\section*{The gradual-channel approximation in the square-root current law}

The gradual-channel approximation sets the channel charge at each point by the gate voltage and the local potential. We drop it to first order and evaluate the change of current for a 100 nm silicon fin at 0.1 V drain bias.

\subsection*{Where the assumption enters}

An undoped fin of thickness $t$ and height $H$ has a gate on each sidewall, so its electrical width is $W=2H$. The electrons form a sheet on each sidewall, with charge $-Q$ per area and potential $V(x)$. The source has $V(0)=0$ and the drain $V(L)=V_d$, with $V_d$ positive and below the gate overdrive $V_{ov}$. Transport is steady drift without diffusion, with constants $\mu$ and $E_c$. Writing $E=dV/dx>0$,
\begin{equation}\label{eq:drift}
I=WQv,\qquad v=\frac{\mu E}{\sqrt{1+(E/E_c)^2}},\qquad v_{sat}=\mu E_c .
\end{equation}
With $C$ the gate capacitance per area, define
\begin{equation}
a=\frac{I}{WCv_{sat}},\qquad u=\frac{V_{ov}-V}{a},\qquad w=\frac{Q}{Ca},\qquad f=\frac{E}{E_c}.
\end{equation}
Equation~\eqref{eq:drift} becomes $1/w=f/\sqrt{1+f^2}$, so $f=(w^2-1)^{-1/2}$. Since $dx=-a\,du/(E_cf)$,
\begin{equation}\label{eq:length}
E_cL=a\int_{u_d}^{u_s}\sqrt{w^2-1}\,du,\qquad u_s=\frac{V_{ov}}{a},\qquad u_d=\frac{V_{ov}-V_d}{a}.
\end{equation}
The approximation enters here, as $Q=C(V_{ov}-V)$, or $w=u$. It gives the implicit current law
\begin{equation}\label{eq:zero}
E_cL=a\,[G(u_s)-G(u_d)],\qquad G(u)=\tfrac12\left[u\sqrt{u^2-1}-\operatorname{arccosh}u\right].
\end{equation}
This holds for $u_d>1$. Saturation is the limit $u_d=1$, where the drain field diverges.

\subsection*{The term that was dropped}

Let $y$ run across the fin from its mid-plane. The body has permittivity $\varepsilon_s$ and holds no charge, so its potential obeys Laplace's equation with $\psi=V$ at $y=\pm t/2$. Dropping fourth and higher derivatives of $V$,
\begin{equation}
\psi(x,y)=V(x)+\tfrac12\left(\frac{t^2}{4}-y^2\right)V''(x).
\end{equation}
We treat the gate dielectric as a local capacitor, which supplies the flux $C(V_{ov}-V)$ to the sheet. The body supplies $-\varepsilon_s\,\partial_y\psi=\varepsilon_s tV''/2$ at $y=t/2$. Gauss's law then gives
\begin{equation}\label{eq:gauss}
Q=C\left(V_{ov}-V+\lambda^2V''\right),\qquad \lambda^2=\frac{\varepsilon_s t}{2C}.
\end{equation}
The gradual-channel approximation is the case $\lambda=0$. Using $V''=E\,dE/dV=-(E_c^2/a)\,f\,df/du$, Eq.~\eqref{eq:gauss} becomes
\begin{equation}\label{eq:ode}
w=u-\frac{\kappa}{2}\,\frac{d}{du}\,\frac{1}{w^2-1},\qquad \kappa=\left(\frac{\lambda E_c}{a}\right)^2 .
\end{equation}

\subsection*{First correction}

Iterating Eq.~\eqref{eq:ode} from $w=u$ yields
\begin{equation}\label{eq:series}
w=u+\kappa\,\frac{u}{(u^2-1)^2}-\kappa^2\,\frac{2u(3u^2+1)}{(u^2-1)^5}+\dots
\end{equation}
The magnitude of the third term relative to the second falls with increasing $u$ and is therefore largest at the drain. We require that value to be small:
\begin{equation}\label{eq:valid}
r=\frac{2\kappa\,(3u_d^2+1)}{(u_d^2-1)^3}\ll1 .
\end{equation}
For any $\lambda>0$ this excludes a neighbourhood of saturation.

Equation~\eqref{eq:ode} needs a boundary condition, and we take $Q(0)=CV_{ov}$. The series misses this condition by an amount of order $\kappa$. Linearising Eq.~\eqref{eq:ode}, a deviation $\Delta f$ from the series obeys, to leading order,
\begin{equation}
\frac{d\,\Delta f}{du}=\frac{(u^2-1)^2}{\kappa u}\,\Delta f .
\end{equation}
Because $u$ falls towards the drain, the deviation decays within an interval of $u$ of order $\kappa$ next to the source. Its contribution to Eq.~\eqref{eq:length} is thus of order $\kappa^2$.

To first order, the integrand of Eq.~\eqref{eq:length} gains the term $\kappa u^2/(u^2-1)^{5/2}$. Integration gives
\begin{equation}\label{eq:first}
E_cL=a\,[G(u_s)-G(u_d)]+a\kappa\,[K(u_d)-K(u_s)],\qquad K(u)=\frac{u^3}{3(u^2-1)^{3/2}}.
\end{equation}
At fixed voltages $u_s$ and $u_d$ vary as $1/a$. The derivative of the first term with respect to $a$ is therefore $-[P(u_s)-P(u_d)]$, where
\begin{equation}
P(u)=u\,\frac{dG}{du}-G=\tfrac12\left[u\sqrt{u^2-1}+\operatorname{arccosh}u\right].
\end{equation}
Holding $L$ fixed in Eq.~\eqref{eq:first} and using $I\propto a$, we obtain
\begin{equation}\label{eq:shift}
\frac{\delta I}{I}=\kappa\,\frac{K(u_d)-K(u_s)}{P(u_s)-P(u_d)},
\end{equation}
with the right side evaluated at the solution of Eq.~\eqref{eq:zero}. Since $-dK/du=(u^2-1)^{-2}\,dP/du$ and $dP/du>0$, this is a weighted mean of the fractional extra charge $\kappa/(u^2-1)^2$ in Eq.~\eqref{eq:series}. The correction therefore raises the current.

For $u_d\gg1$ we have $K\simeq\frac13+1/(2u^2)$, $P\simeq u^2/2$ and $aE_cL\simeq V_d(V_{ov}-V_d/2)$. Equation~\eqref{eq:shift} reduces to the constant-mobility form
\begin{equation}\label{eq:low}
\frac{\delta I}{I}\simeq\frac{\kappa}{u_s^2u_d^2}\simeq\left(\frac{\lambda}{L}\right)^2\left[\frac{V_d\,(V_{ov}-V_d/2)}{V_{ov}\,(V_{ov}-V_d)}\right]^2 .
\end{equation}

\subsection*{Size in the silicon fin}

Take $L$ = 100 nm, $V_d$ = 0.1 V and the static dielectric constant of silicon, 11.7 (compiled value, Ioffe Institute). The remaining parameters are assumed, so the results are those of the model: $t$ = 8 nm, $H$ = 40 nm, $C$ = 3 $\mu$F/cm$^2$, $V_{ov}$ = 0.5 V, $\mu$ = 250 cm$^2$/(V\,s) and $v_{sat}$ = 100 nm/ps.

These give $E_c$ = 40 kV/cm and $\lambda$ = 3.72 nm. Solving Eq.~\eqref{eq:zero} yields $a$ = 0.109 V, $u_s$ = 4.58, $u_d$ = 3.67 and $I$ = 26.2 $\mu$A. Then $\kappa$ = 0.0186 and $r$ = 0.080\,\%, which satisfies Eq.~\eqref{eq:valid}.

The fractional extra charge in Eq.~\eqref{eq:series} rises from 46.4 parts per million (ppm) at $u_s$ to 120 ppm at $u_d$. By Eq.~\eqref{eq:shift} the current increases by 74.7 ppm, or 1.96 nA. Equation~\eqref{eq:low} gives 69.9 ppm, within ten percent of this value, and separates it into two small factors: $(\lambda/L)^2$ = 0.00138 and the squared bias factor 0.0506. For drift in sidewall sheets, with a local gate capacitance and the source condition $Q(0)=CV_{ov}$, the gradual-channel approximation thus underestimates the current of this fin by less than one part in ten thousand.

The correction $\delta I/I$ of Eq.~\eqref{eq:shift} falls steeply with channel length, plotted here at $V_d$ = 0.1 V and $V_{ov}$ = 0.5 V with the other parameters of the fin unchanged. It stays well below $(\lambda/L)^2$ and, in long channels, approaches the constant-mobility form of Eq.~\eqref{eq:low}, which is $(\lambda/L)^2$ times the squared bias factor 0.0506. In short channels $u_d$ is no longer large, and that form increasingly underestimates the correction.

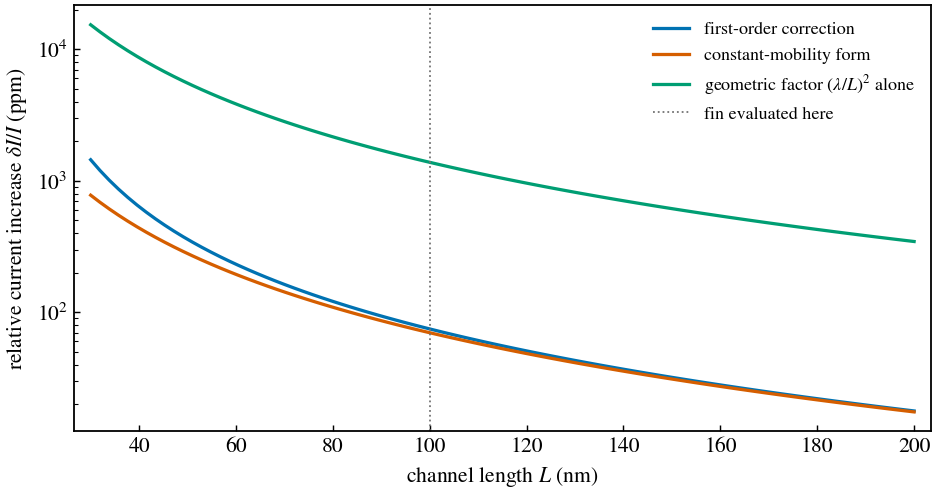

